\section*{Do the Dirac points at flux 1/2 survive diagonal hopping?}

\textbf{Question.} For electrons on a square lattice with spacing $a$, nearest-neighbour hopping $t>0$ and $\alpha$ flux quanta per square, I have two closed spectra. At $\alpha=1/2$,
\begin{equation}
E=\pm 2t\sqrt{\cos^2 k_xa+\cos^2 k_ya},
\end{equation}
with two Dirac points of velocity $2ta/\hbar$. At $\alpha=1/3$,
\begin{equation}
(E/t)^3-6E/t=-2(\cos 3k_xa+\cos 3k_ya),
\end{equation}
with bands $[-1-\sqrt3,-2]$, $[1-\sqrt3,\sqrt3-1]$ and $[2,1+\sqrt3]$ in units of $t$. I want to use the first for the $\pi$-flux phase of a cuprate plane model. Where does the restriction to nearest neighbours enter, and what does a diagonal hopping $t'$ do to the Dirac points?

\bigskip
\textbf{Answer.} It opens a gap of $8|t'|$ at the Dirac points, provided $|t'|<t/2$ and the diagonal hops carry the phases of a uniform flux.

\textbf{Where the assumption enters.} Label sites by column $m$ and row $n$, and set $X=k_xa$, $Y=k_ya$, $\varphi=2\pi\alpha$. Every hopping amplitude is $-t$ or $-t'$ times a phase. In the Landau gauge a hop along a row has no phase, and the amplitude multiplying $\psi_{m,n\pm1}$ in the equation for site $(m,n)$ has the phase $\pm\varphi m$. On a straight diagonal the column coordinate averages to $m+\tfrac12$, so $\psi_{m+1,n\pm1}$ enters with the phase $\pm\varphi(m+\tfrac12)$. Each diagonal thus cuts a square into two triangles of equal flux.

With $\psi_{m,n}=e^{iYn}g_m$ the Schr\"odinger equation becomes
\begin{equation}
Eg_m=-2t\cos(Y+\varphi m)\,g_m-T_m\,g_{m+1}-T_{m-1}\,g_{m-1},
\end{equation}
\begin{equation}
T_m=t+2t'\cos\!\left[Y+\varphi(m+\tfrac12)\right].
\end{equation}
The assumption $t'=0$ makes every coupling between columns equal to $t$. Both of your spectra follow from that: write $g_m=e^{iXm}u_m$, with $u_m$ of period 2 or 3, and take the determinant.

\textbf{Dropping it at flux 1/2.} Now $\varphi=\pi$, so $T_0=t-2t'\sin Y$ and $T_{-1}=T_1=t+2t'\sin Y$. The matrix acting on $(u_0,u_1)$ is
\begin{equation}
H=\begin{pmatrix}-2t\cos Y & -2t\cos X+4it'\sin X\sin Y\\ -2t\cos X-4it'\sin X\sin Y & 2t\cos Y\end{pmatrix}.
\end{equation}
It has zero trace, so its eigenvalues are $\pm\sqrt{-\det H}$:
\begin{equation}
E^2=4t^2(\cos^2X+\cos^2Y)+16t'^2\sin^2X\sin^2Y .
\end{equation}

The size of the correction depends on where you look. Let $E_0>0$ be the upper-band energy at $t'=0$. Where $E_0\neq0$, expanding the root gives a shift of second order,
\begin{equation}
|E|=E_0+\frac{8t'^2\sin^2X\sin^2Y}{E_0}+O(t'^4).
\end{equation}
At the Dirac points $X=\pi/2$, $Y=\pm\pi/2$, the $t$ terms vanish and the diagonal hops are the whole matrix. The energies there are $\pm4|t'|$, of first order in $t'$. At a small distance $q$ in wave vector from either point,
\begin{equation}
E^2=16t'^2+4(t^2-4t'^2)a^2q^2+O(q^4).
\end{equation}

To see that this is the smallest gap, note that $E^2$ is linear in $\cos^2X$ at fixed $\cos^2Y$, and vice versa. Its extremes therefore lie at the corners of the unit square in these two variables, where it equals $16t'^2$, $4t^2$ (twice) and $8t^2$. For $|t'|<t/2$ the first is the minimum and the last the maximum.

\textbf{How large it is in your model.} Take the assumed values $t=0.4$ eV and $|t'|=0.1$ eV. These are model parameters, so the results belong to the model.

\begin{itemize}
\item The gap is $8|t'|=0.800$ eV. The two bands together span $4\sqrt2\,t=2.26$ eV, so the gap takes up 35.4 percent of the span.
\item At $X=Y=\pi/4$ the upper band moves from $2t=0.800$ eV to $2\sqrt{t^2+t'^2}=0.825$ eV, a change of 3.08 percent.
\item The coefficient that multiplies $\hbar q$ in the dispersion falls from $2ta/\hbar$ to 0.866 times that value.
\end{itemize}

So for these parameters the massless spectrum fails at the Dirac points, while the energy at $X=Y=\pi/4$ changes by the small percentage above.

With and without diagonal hopping, the two bands at flux 1/2 are compared along the line $X=Y$, for $t=0.4$ eV and either $|t'|=0.1$ eV or $t'=0$. The bands that cross at the Dirac point $X=Y=\pi/2$ for $t'=0$ are separated there by the diagonal hops, while at $X=Y=\pi/4$ the curves with and without $t'$ lie close together.

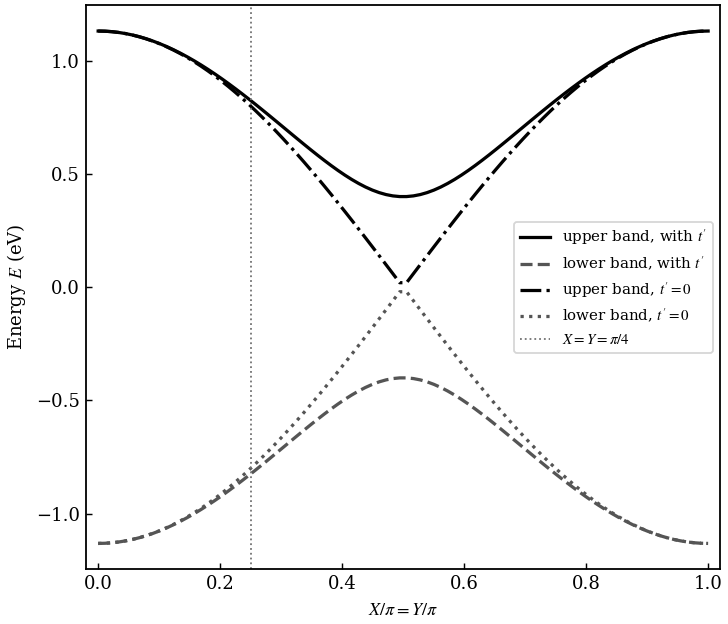

\textbf{And flux 1/3?} The same column equation with period 3 gives
\begin{equation}
\begin{aligned}
E^3-6(t^2+t'^2)E+12t^2t'={}&-2(t^3-3tt'^2)(\cos3X+\cos3Y)\\
&+4t'^3\cos3X\cos3Y .
\end{aligned}
\end{equation}
To first order in $t'$ each level moves by
\begin{equation}
\delta E=-\frac{4t^2t'}{E^2-2t^2},
\end{equation}
where $E$ is the level at $t'=0$. Inserting the band edges changes the lower gap to $(3-\sqrt3)t+(3+\sqrt3)t'$ and the upper one to $(3-\sqrt3)t-(3+\sqrt3)t'$. Here the sign of $t'$ decides which gap widens; at flux 1/2 the spectrum depends on $t'^2$ and the sign drops out.